# How the normal cathode fall scales

## 1. The model and its scales

A planar cathode sheath has thickness $d$ and voltage $V$. The premises are:

- Ionisation follows $\alpha=Ap\,e^{-Bp/E}$, evaluated at the mean field $E=V/d$.
- Each ion striking the cathode releases $\gamma$ electrons on average; there is no other emission, and no charge is lost sideways.
- For the current, the field magnitude falls linearly from $E_0$ at the cathode to zero at $x=d$, and electron space charge is neglected.
- The ion mobility $\mu$ is independent of field, with $\mu p$ constant. Temperature is fixed.
- The normal state is the state of least $V$.

Here $e$ is Euler's number.

**Predict:** which powers of $p$ follow from dimensions alone?

Pressure enters through $Ap$ (inverse length), $Bp$ (field) and $\mu$. With $\varepsilon_0$, these four quantities have independent dimensions in length, voltage, time and charge. Hence

$$V_n=\frac BA f(\gamma),\qquad d_n=\frac{g(\gamma)}{Ap},\qquad J_n=\varepsilon_0\mu(Bp)^2(Ap)\,h(\gamma).$$

Since $\mu\propto1/p$, $V_n$ is independent of pressure, $d_n\propto p^{-1}$ and $J_n\propto p^2$.

## 2. Finding the three functions

One emitted electron produces $e^{\alpha d}-1$ ions, which must release one new electron:

$$\gamma(e^{\alpha d}-1)=1\;\Rightarrow\;\alpha d=L=\ln(1+1/\gamma).$$

Inserting $\alpha$ gives

$$V=\frac{B\,pd}{\ln(A\,pd/L)}.$$

**Predict:** what must the logarithm equal at the minimum?

Setting $dV/d(pd)=0$ makes it 1, so

$$(pd)_n=\frac{eL}{A},\qquad V_n=\frac{eBL}{A}.$$

For the current, integrating the linear field gives $V=E_0d/2$. Poisson's equation gives the ion charge density $\rho=\varepsilon_0E_0/d$. At the cathode the ion current density is $\rho\mu E_0$, and emission multiplies it by $1+\gamma$:

$$J=4(1+\gamma)\varepsilon_0\mu\frac{V^2}{d^3}.$$

At the minimum, therefore, $f=g=eL$ and $h=4(1+\gamma)/(eL)$.

At fixed $\gamma$, the dependences on $A$, $B$ and $\mu p$ are pure powers: $V_n\propto B/A$ and $J_n\propto(\mu p)AB^2p^2$. They have no corrections or crossovers within these premises.

## 3. Weak and strong emission

**Predict:** does halving a small $\gamma$ double the fall?

To leading order, it adds the fixed amount $e(B/A)\ln2$. Expanding $L$ gives

| Regime | $L$ | $(1+\gamma)/L$ |
|---|---|---|
| $\gamma\ll1$, $\ell=\ln(1/\gamma)$ | $\ell+\gamma$ | $\ell^{-1}(1+\gamma-\gamma/\ell)$ |
| $\gamma\gg1$ | $1/\gamma-1/(2\gamma^2)$ | $\gamma^2+3\gamma/2$ |

The crossover is put at $\gamma=1$, where the two terms inside the logarithm are equal.

## 4. Thin and thick sheaths

Let $s=d/d_n$, $v=V/V_n$ and $j=J/J_n$ at fixed pressure. Then

$$v=\frac{s}{1+\ln s},\qquad j=\frac1{s(1+\ln s)^2},\qquad s>1/e.$$

For $\ln s\gg1$, $v\approx(s/\ln s)(1-1/\ln s)$; the two terms of the denominator are equal at $s=e$. Near the other end, $u=1+\ln s\to0$ gives $v\approx(1/u+1)/e$, whose terms are equal at $u=1$, or $s=1$.

**Predict:** once the cathode is fully covered, does a small excess current raise the voltage linearly?

Near $s=1$, $v-1\approx(s-1)^2/2$ and $j-1\approx-3(s-1)$. Eliminating $s$ gives

$$v\approx1+\frac12\left(\frac{j-1}{3}\right)^2\quad(j\to1).$$

The rise is quadratic. For large $j$, use $v=\sqrt j\,e^{3(u-1)/2}$ and $u\approx\sqrt{e/j}$:

$$v\approx e^{-3/2}\sqrt j+\frac{3}{2e}\quad(j\gg1).$$

These two terms are equal at $j_c=9e/4$, which serves as the crossover.

The full curve of $v$ against $j$ leaves $j=1$ with zero slope. It is plotted with the large-$j$ approximation at fixed pressure; in these reduced variables no value of $\gamma$ is needed. The approximation lies below the full result, giving 1.10 instead of 1.20 at $j_c$, and the gap narrows as $j$ grows.

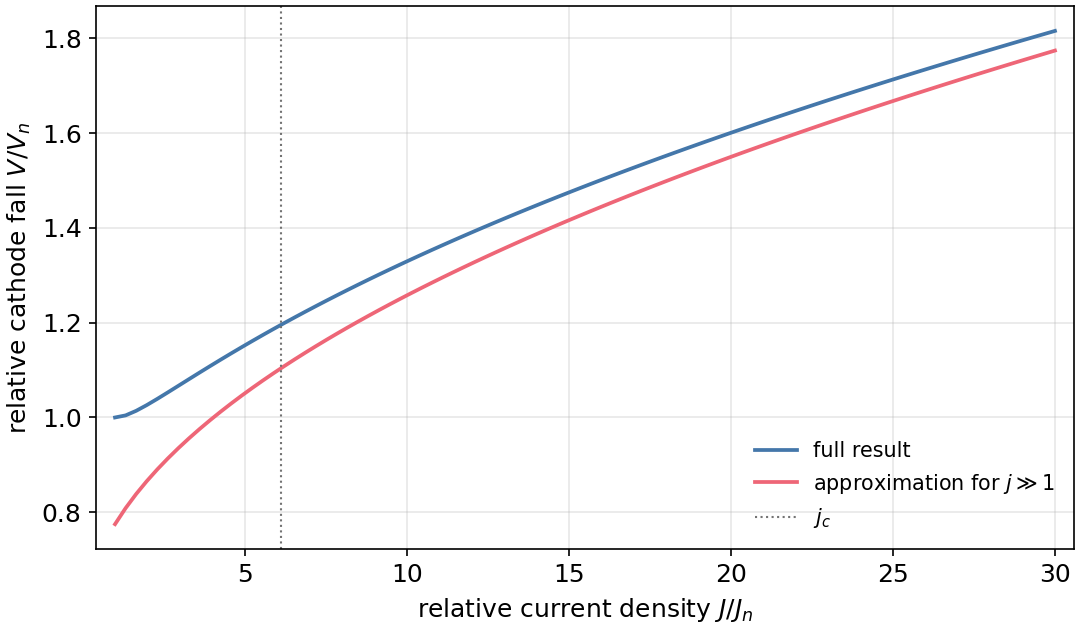

## 5. Low and high pressure in a finite gap

Let the electrode gap $H$ impose $d\le H$. The normal sheath fits if $p\ge p_*=(pd)_n/H$.

**Predict:** what happens just below $p_*$?

Since $v$ decreases with $s$ for $1/e<s<1$, the least permitted fall has $d=H$. With $\sigma=p/p_*$,

$$\frac V{V_n}=\frac{\sigma}{1+\ln\sigma}\approx1+\frac{(1-\sigma)^2}{2}\quad(\sigma\to1^-).$$

No finite positive solution remains at $p\le p_*/e$.

## 6. Numbers at the stated pressure

Consider a model glow of the hydrogen-on-nickel kind at 2 Torr, with gap 3 cm and cathode area 10 cm². The assumed parameters are $A=$ 5 cm⁻¹ Torr⁻¹, $B=$ 130 V cm⁻¹ Torr⁻¹, $\gamma=$ 0.05 and, at this pressure, $\mu=$ 4000 cm² V⁻¹ s⁻¹. The results belong to this model, not to measured hydrogen or nickel.

| Quantity | Value |
|---|---|
| $L$ | 3.04 |
| $(pd)_n$ | 1.66 Torr cm |
| $V_n$ | 215 V |
| $d_n$ | 8.28 mm |
| $J_n$ | 0.122 mA cm⁻² |
| Full-coverage current | 1.22 mA |
| Current at $j_c$ | 7.43 mA |
| Voltage at $j_c$ | 257 V |
| $p_*$ | 0.552 Torr |
| $p_*/e$ | 0.203 Torr |

The chosen pressure exceeds $p_*$, so the normal sheath fits.

**Predict:** what changes if the pressure doubles?

$V_n$ stays at 215 V, $d_n$ halves to 4.14 mm, and $J_n$ quadruples to 0.486 mA cm⁻².